# Level shifting as a descent method

Level shifting adds a constant $b$ to the virtual block of the Fock matrix before each diagonalisation. This page derives the orbital step that results, the energy change it produces, the condition for convergence and the rate of convergence. The last section evaluates these for a model of stretched H₂O.

## 1. Premises and notation

We treat $2n$ electrons in restricted closed-shell Hartree–Fock theory with real orbitals. The basis is finite, fixed and orthonormal; a non-orthogonal basis is orthonormalised first. Indices $i,j$ label occupied orbitals, $a,c$ virtual orbitals, and $p,q,r,s$ the members of any orthonormal basis. Two-electron integrals $(pq|rs)$ are in chemists' notation, with $p,q$ belonging to electron 1. For symmetric matrices, $M_1>M_2$ means that $M_1-M_2$ is positive definite. The matrix norm is $\|D\|^2=\operatorname{tr}D^{\mathsf T}D$.

A determinant is specified by the projector $P$ onto its occupied space, with $P^2=P=P^{\mathsf T}$ and $\operatorname{tr}P=n$. With the core Hamiltonian $h$, and without the constant nuclear repulsion, the energy and the Fock matrix are

$$E(P)=2\operatorname{tr}hP+\operatorname{tr}P\,G(P),\qquad F=h+G(P),$$

$$G(D)_{pq}=\sum_{rs}\big[2(pq|rs)-(pr|qs)\big]D_{rs}. \tag{1}$$

The map $G$ is linear, and the permutation symmetry of the integrals gives $\operatorname{tr}D_1G(D_2)=\operatorname{tr}D_2G(D_1)$ for symmetric $D_1$ and $D_2$. Inserting a second projector $P'=P+D$ into the energy and collecting powers of $D$ therefore gives, for a change of any size,

$$E(P')-E(P)=2\operatorname{tr}FD+\operatorname{tr}D\,G(D). \tag{2}$$

Rotations among the occupied orbitals, or among the virtual orbitals, leave $P$ unchanged. We use them to make the two diagonal blocks of $F$ diagonal: $F_{ij}=e_i\delta_{ij}$ and $F_{ac}=e_a\delta_{ac}$. The remaining elements $F_{ai}$ are collected in a vector $f$ with the compound index $ai$. In the same vector space, $\Delta$ is the diagonal matrix with entries $e_a-e_i$.

## 2. Gradient and Hessian

Rotate the orbitals with $e^K$, where $K_{ai}=x_{ai}=-K_{ia}$ and all other elements of $K$ vanish. To first order this sends $\phi_i$ to $\phi_i+\sum_a x_{ai}\phi_a$. The projector becomes $P'=e^KPe^{-K}$, so

$$D=[K,P]+\tfrac12\big[K,[K,P]\big]+O(x^3).$$

Through second order, its blocks are

$$D_{ai}=D_{ia}=x_{ai},\qquad D_{ij}=-\sum_a x_{ai}x_{aj},\qquad D_{ac}=\sum_i x_{ai}x_{ci}.$$

In the first term of (2), the two off-diagonal blocks contribute $4f\cdot x$. The diagonal blocks contribute $2\sum_{ai}(e_a-e_i)x_{ai}^2=2x\cdot\Delta x$.

The second term of (2) is quadratic in $D$, so the first-order part of $D$ suffices there. Adding the contributions of $D_{cj}$ and $D_{jc}$ in (1) gives

$$G(D)_{ai}=(Wx)_{ai},\qquad W_{ai,cj}=4(ai|cj)-(ac|ij)-(aj|ci). \tag{3}$$

The trace runs over both off-diagonal blocks, so $\operatorname{tr}D\,G(D)=2x\cdot Wx$. Together,

$$E(P')-E(P)=4f\cdot x+2x\cdot Mx+O(x^3),\qquad M=\Delta+W. \tag{4}$$

The gradient is thus $4f$, and the Hessian is $4M$. In terms of the singlet stability matrices

$$A_{ai,cj}=(e_a-e_i)\delta_{ac}\delta_{ij}+2(ai|cj)-(ac|ij),\qquad B_{ai,cj}=2(ai|cj)-(aj|ci),$$

we have $M=A+B$. A determinant is stationary when $f=0$. On this page a **strict minimum** is a stationary point with $M>0$, so minima are understood within the set of real closed-shell determinants.

## 3. The shifted step

One iteration builds $F$ from the current $P$ and forms

$$F_b=F+b\,(1-P),\qquad b\ge0. \tag{5}$$

The next projector $P'$ is the projector onto $n$ eigenvectors of $F_b$ with the lowest eigenvalues. Since $1-P$ projects onto the virtual space, (5) replaces $e_a$ by $e_a+b$ and leaves $e_i$ and $F_{ai}$ unchanged. We write

$$L=\Delta+b,$$

where a number added to a matrix stands for that multiple of the unit matrix.

**Fixed points.** If $P'=P$, then $P$ commutes with $F_b$. It then commutes with $F$ as well, which means $f=0$. Conversely, if $f=0$ and $L>0$, then $F_b$ is diagonal and its $n$ lowest eigenvalues are the $e_i$, so $P'=P$. Every fixed point is therefore a stationary point of the unshifted energy, and every stationary point is a fixed point once $L>0$.

**The step.** Assume $L>0$ and let $f$ be small. At $f=0$ the $n$ lowest eigenvalues of $F_b$ are separated from the others by a gap, and by continuity the gap persists for small $f$. The new occupied space is then spanned by vectors $\phi_i+\sum_aX_{ai}\phi_a$ with small $X$.

This space is invariant under $F_b$. With subscripts o and v for the occupied and virtual blocks, there is thus an $n\times n$ matrix $\Omega$ with

$$F_{\rm oo}+F_{\rm ov}X=\Omega,\qquad F_{\rm vo}+(F_{\rm vv}+b)X=X\Omega.$$

Eliminating $\Omega$ gives

$$(F_{\rm vv}+b)X-XF_{\rm oo}=-F_{\rm vo}+XF_{\rm ov}X. \tag{6}$$

The $ai$ element of the left side is $(e_a-e_i+b)X_{ai}$. Hence $X$ is of first order in $f$, and the last term of (6) is of third order. Expanding $e^K$ shows that $X=x+O(x^3)$, so

$$x_{ai}=-\frac{F_{ai}}{e_a-e_i+b}+O(f^3),\qquad\text{or}\qquad x=-L^{-1}f+O(f^3). \tag{7}$$

**The energy change.** The term of (4) that is linear in the step is

$$\delta E^{(1)}=-4\sum_{ai}\frac{F_{ai}^2}{e_a-e_i+b}. \tag{8}$$

For $L>0$ and $f\ne0$ it is negative, so the step points downhill. The leading term of (7) minimises $4f\cdot x+2x\cdot Lx$, which is (4) with $M$ replaced by $L$. For large $b$ it tends to $-f/b$, a steepest-descent step whose length is set by $1/b$.

Whether the energy falls also depends on the quadratic term of (4). Substituting $f=-Lx+O(x^3)$ gives

$$E(P')-E(P)=-2x\cdot(2L-M)\,x+O(x^3). \tag{9}$$

If $2L>M$, every sufficiently small nonzero step lowers the energy. Along a direction with $x\cdot(2L-M)x<0$, a small step overshoots and raises the energy, although (8) is negative.

## 4. Descent for steps of any size

Equation (2) yields a bound that needs neither small $f$ nor $L>0$. Let $\omega_1\le\omega_2\le\dots$ be the eigenvalues of $F_b$, and let $\eta=\omega_{n+1}-\omega_n\ge0$ be its gap. For $D=P'-P$, define

$$\sigma=n-\operatorname{tr}PP'=\tfrac12\|D\|^2.$$

The second equality follows from $P^2=P$, $P'^2=P'$ and $\operatorname{tr}P=\operatorname{tr}P'=n$.

In the eigenbasis of $F_b$, the matrix $P'$ is diagonal with ones in the first $n$ places. Therefore

$$\operatorname{tr}F_bD=\sum_{p\le n}\omega_p(1-P_{pp})-\sum_{p>n}\omega_pP_{pp}.$$

The diagonal elements of a projector lie between 0 and 1, so the weights $1-P_{pp}$ and $P_{pp}$ are non-negative. In each of the two sums they add up to $\sigma$. The first sum is then at most $\omega_n\sigma$ and the second at least $\omega_{n+1}\sigma$, which gives $\operatorname{tr}F_bD\le-\eta\sigma$.

Because $(1-P)P=0$, we have $\operatorname{tr}(1-P)D=\sigma$, and (5) gives $\operatorname{tr}F_bD=\operatorname{tr}FD+b\sigma$. It follows that

$$2\operatorname{tr}FD\le-(b+\eta)\|D\|^2.$$

Let $g$ be the maximum of $\operatorname{tr}D\,G(D)$ over symmetric traceless matrices with $\|D\|=1$. It is finite because the basis is finite, and it does not depend on $P$. The difference of our two projectors is symmetric and traceless, so (2) becomes

$$E(P')-E(P)\le-(b+\eta-g)\,\|D\|^2. \tag{10}$$

**For $b>g$, every iteration that changes $P$ lowers the energy, from any starting determinant.**

The projectors form a compact set, so $E$ is bounded below. Summing (10) over the iterations then shows that the sum of $\|D\|^2$ is finite, and hence $D\to0$. Since $F_b$ commutes with $P'$,

$$[F,P]=[F_b,P]=-[F_b,D].$$

The matrix $F_b$ is bounded and $\|[F,P]\|^2=2|f|^2$. The gradient therefore tends to zero along the iteration.

## 5. The iteration matrix

Let $P_*$ be a stationary point with Fock matrix $F_*$. From here on $\Delta$, $W$, $M$ and $L$ are evaluated at $P_*$, and we assume $L>0$. Describe the current determinant by small rotation parameters $y$ measured from $P_*$, with generator $K$.

In the rotated orbitals the current Fock matrix is

$$e^{-K}\big[F_*+G(P-P_*)\big]e^{K}=F_*+[F_*,K]+G(P-P_*)+O(y^2).$$

The $ai$ element of $F_*$ vanishes, that of the commutator is $(e_a-e_i)y_{ai}$, and that of $G$ is $(Wy)_{ai}$ by (3). Thus

$$f=My+O(y^2).$$

The diagonal blocks of the Fock matrix differ from those of $F_*$ by $O(y)$. In (6) they multiply $X$, which is itself $O(y)$, so the step is $x=-L^{-1}My+O(y^2)$. Successive small rotations add to first order, and the new displacement is $y'=y+x+O(y^2)$:

$$y'=Ty+O(y^2),\qquad T=1-(\Delta+b)^{-1}(A+B). \tag{11}$$

## 6. The convergence condition

The matrix $T$ is similar to a symmetric matrix:

$$L^{1/2}\,T\,L^{-1/2}=1-L^{-1/2}ML^{-1/2}.$$

Its eigenvalues are therefore real. They equal $1-\nu_k$, where the $\nu_k$ solve $Mv=\nu Lv$, and its spectral radius is

$$\rho=\max\,(1-\nu_{\min},\ \nu_{\max}-1). \tag{12}$$

In the norm $|y|_L=(y\cdot Ly)^{1/2}$, the same similarity gives $|Ty|_L\le\rho\,|y|_L$. Hence $|y'|_L\le\big(\rho+O(|y|)\big)|y|_L$. If $\rho<1$, the iteration contracts in a neighbourhood of $P_*$, and $\rho$ is the asymptotic error factor of the slowest mode.

The numbers $\nu_{\min}$ and $\nu_{\max}$ are the extreme values of the quotient $y\cdot My\,/\,y\cdot Ly$. So $\nu_{\min}>0$ is equivalent to $M>0$, and $\nu_{\max}<2$ is equivalent to $2L>M$. The condition $\rho<1$ thus reads

$$0<A+B<2(\Delta+b). \tag{13}$$

These inequalities imply the premise $L>0$. The right-hand one is the descent condition found in (9), and it can be solved for the shift:

$$b>b_{\rm c}=\tfrac12\times\text{largest eigenvalue of }(A+B-2\Delta). \tag{14}$$

The threshold $b_{\rm c}$ is finite. **Every strict minimum therefore attracts all sufficiently close starting points once $b>b_{\rm c}$.**

If instead $M$ has a negative eigenvalue, the quotient takes negative values for every $b$ with $L>0$. Then $T$ has an eigenvalue above 1, and no such shift makes the saddle point stable.

## 7. The rate at large shift

Consider a strict minimum. Let $\lambda_{\min}$ and $\lambda_{\max}$ be the extreme eigenvalues of $A+B$, and $\Delta_{\min}$ and $\Delta_{\max}$ those of $\Delta$. The denominator $y\cdot Ly$ lies between $(b+\Delta_{\min})|y|^2$ and $(b+\Delta_{\max})|y|^2$, so

$$\frac{\lambda_{\min}}{b+\Delta_{\max}}\le\nu_{\min}\le\frac{\lambda_{\min}}{b+\Delta_{\min}},\qquad \nu_{\max}\le\frac{\lambda_{\max}}{b+\Delta_{\min}}.$$

For $b\ge\lambda_{\max}-\Delta_{\min}$, no $\nu_k$ exceeds 1, and (12) reduces to $\rho=1-\nu_{\min}$. The two bounds on $\nu_{\min}$ have the same leading term in $1/b$, which gives

$$\rho=1-\frac{\lambda_{\min}}{b}+O(b^{-2}). \tag{15}$$

Reducing the slowest mode by a factor of ten takes $N_{10}=\ln10/(-\ln\rho)$ iterations. By (15) this grows asymptotically as $b\ln10/\lambda_{\min}$, in proportion to the shift.

Both $\nu_{\min}$ and $\nu_{\max}$ decrease as $b$ grows, because the denominator of the quotient increases. The first entry in (12) therefore rises and the second falls. If $\nu_{\min}+\nu_{\max}>2$ at $b=0$, the smallest $\rho$ is reached at the shift $b_{\rm opt}$ for which $\nu_{\min}+\nu_{\max}=2$.

## 8. Illustration: a model of stretched H₂O

### The model

We keep the four bonding electrons and treat the oxygen 1s shell and the lone pairs as a fixed core. There are four orthonormal orbitals: an oxygen hybrid ${\rm O}_k$ and a hydrogen orbital ${\rm H}_k$ for each bond $k=1,2$. We assume zero differential overlap, $(pq|rs)=\delta_{pq}\delta_{rs}\gamma_{pr}$. All parameters in the table are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| O–H distance | 2.5 Å |
| H–O–H angle | 105° |
| On-site repulsion $U_{\rm O}$ of a hybrid | 20 eV |
| On-site repulsion $U_{\rm H}$ | 14 eV |
| Repulsion $V$ between the two hybrids | 12 eV |
| Bond coupling $\beta$ | 1.5 eV |
| Oxygen level offset $\chi$ | 2 eV |

For orbitals on different atoms a distance $R_{pq}$ apart, we set

$$\gamma_{pq}=\kappa\left[R_{pq}^2+\left(\frac{2\kappa}{\gamma_{pp}+\gamma_{qq}}\right)^2\right]^{-1/2},\qquad \kappa=\frac{e^2}{4\pi\varepsilon_0}.$$

This gives $\gamma$ = 5.46 eV for each O–H pair and $w$ = 3.51 eV for the H–H pair.

The off-diagonal elements of $h$ are $-\beta$ within a bond and zero between bonds. The diagonal elements are $h_{pp}=-\chi_p-\tfrac12\gamma_{pp}-\sum_{q\ne p}\gamma_{pq}$, with $\chi_p=\chi$ on oxygen and zero on hydrogen. We abbreviate

$$\bar U=\tfrac12(U_{\rm O}+U_{\rm H}),\qquad Y=V+w-2\gamma,\qquad \Lambda=\bar U-\gamma+Y.$$

### The stationary point

Take the same orbitals in both bonds,

$$\phi_i=\cos\theta\,{\rm O}_k+\sin\theta\,{\rm H}_k,\qquad \phi_a=-\sin\theta\,{\rm O}_k+\cos\theta\,{\rm H}_k,$$

with $0<\theta<\pi/2$, and write $C=\cos2\theta$ and $S=\sin2\theta$. By (1), $F$ consists of two identical $2\times2$ blocks, with $F_{\rm HH}-F_{\rm OO}=\chi-(\Lambda-\gamma)C$ and $F_{\rm OH}=-\beta-\tfrac12\gamma S$. Transforming to $\phi_i,\phi_a$ gives

$$F_{ai}=\tfrac12S(\chi-\Lambda C)-\beta C.$$

A change of $\theta$ is a rotation $x_{ai}$ in both bonds, so (4) gives $dE/d\theta=8F_{ai}$. Integrating,

$$E(\theta)=-2\chi C+\Lambda C^2-4\beta S+\text{const}. \tag{16}$$

The condition $F_{ai}=0$ reads $\chi=C(\Lambda+2\beta/S)$, and its root is $C$ = 0.104. At this point all four orbital-energy differences equal $\Delta=2\beta/S+\gamma$ = 8.47 eV.

### Hessian and thresholds

Within one bond, $(ai|ai)=\tfrac12S^2(\bar U-\gamma)$ and $(aa|ii)=\gamma+(ai|ai)$. Between bonds, $(a_1i_1|a_2i_2)=\tfrac14S^2Y$ and $(a_2a_2|i_1i_1)=\gamma+\tfrac14S^2Y$. Integrals containing a one-electron product of orbitals from different bonds vanish.

By (3), $M$ then splits into two $2\times2$ blocks:

- Rotations within the bonds have the eigenvalues $2\beta/S+S^2(\bar U-\gamma\pm Y)$, which are 19.0 eV and 9.88 eV.
- Rotations between the bonds have the eigenvalues $2\beta/S$ and $2\beta/S-\tfrac12S^2Y$, which are 3.02 eV and 0.740 eV.

All four are positive, so the point is a strict minimum. The largest belongs to the mode in which both bonds move charge between oxygen and hydrogen in phase.

Since $\Delta$ is a multiple of the unit matrix, $\nu_k=\lambda_k/(\Delta+b)$. Hence $b_{\rm c}=\tfrac12\lambda_{\max}-\Delta$ = 1.02 eV and $b_{\rm opt}=\tfrac12(\lambda_{\max}+\lambda_{\min})-\Delta$ = 1.39 eV.

To find $g$, note that off-diagonal elements of $D$ contribute $-\gamma_{pq}D_{pq}^2\le0$ to $\operatorname{tr}D\,G(D)$. For traceless diagonals in the order $({\rm O}_1,{\rm H}_1,{\rm O}_2,{\rm H}_2)$, the form is diagonal in the directions $(1,-1,1,-1)$, $(1,0,-1,0)$ and $(0,1,0,-1)$. Its values at unit norm are $\Lambda-\gamma$, $U_{\rm O}-2V$ and $U_{\rm H}-2w$. The first is the largest, so $g$ = 10.7 eV.

### The effect of the shift

Start from unpolarised bonds, $\theta=\pi/4$, where $F_{ai}=\chi/2$ and $e_a-e_i=2\beta+\gamma$. Diagonalising one block of $F_b$ changes $\theta$ by $x$, with $\tan2x=-\chi/(2\beta+\gamma+b)$. Equation (8) gives $\delta E^{(1)}=-2\chi^2/(2\beta+\gamma+b)$, and (16) gives the full change $\delta E$.

The table lists both energy changes for this first step, followed by the extreme eigenvalues of $T$ at the minimum and the large-shift form (15).

| $b$ (eV) | $\delta E^{(1)}$ (eV) | $\delta E$ (eV) | $1-\nu_{\max}$ | $1-\nu_{\min}$ | $1-\lambda_{\min}/b$ |
|---|---|---|---|---|---|
| 0 | -0.946 | 0.096 | -1.241 | 0.9127 | – |
| 2 | -0.765 | -0.075 | -0.813 | 0.9293 | 0.6301 |
| 20 | -0.281 | -0.186 | 0.333 | 0.9740 | 0.9630 |
| 100 | -0.074 | -0.067 | 0.825 | 0.9932 | 0.9926 |

Without a shift, the first step raises the energy, and $T$ has an eigenvalue below $-1$. Near the minimum, the displacement of charge between oxygen and hydrogen then changes sign and grows at each iteration.

The three nonzero shifts exceed $b_{\rm c}$, so each makes the minimum attracting, and each lowers the energy in the first step. The two largest also exceed $g$, so by (10) they give descent from any starting determinant.

The fastest local convergence, at $b_{\rm opt}$, has $\rho$ = 0.925 and needs about 30 iterations per factor of ten. At $b$ = 100 eV the count rises to 336, against 311 from the asymptotic form $b\ln10/\lambda_{\min}$.

The iteration count $N_{10}$ at the model's minimum is plotted against the shift, starting just above $b_{\rm c}$ = 1.02 eV, where it diverges. It falls steeply to a kink at $b_{\rm opt}$, where the overshooting mode ceases to be the slowest, and then rises towards the asymptotic form. At $b=g$, beyond which (10) guarantees descent from any start, the count is about 58, roughly twice its smallest value.

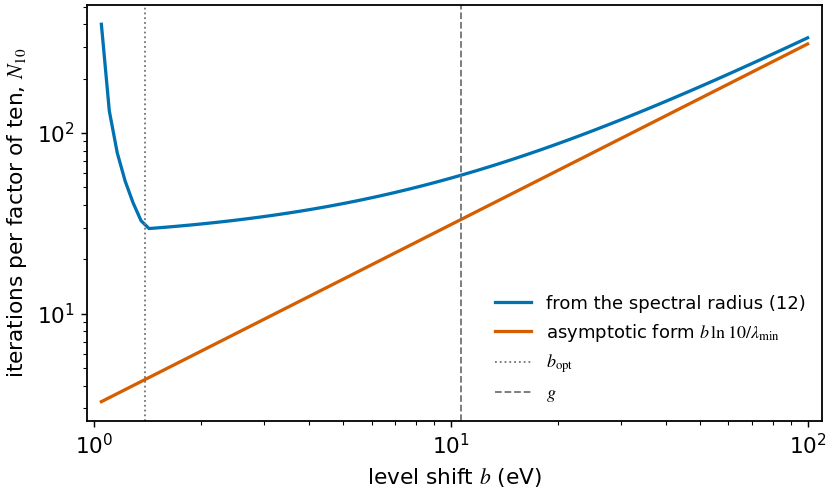

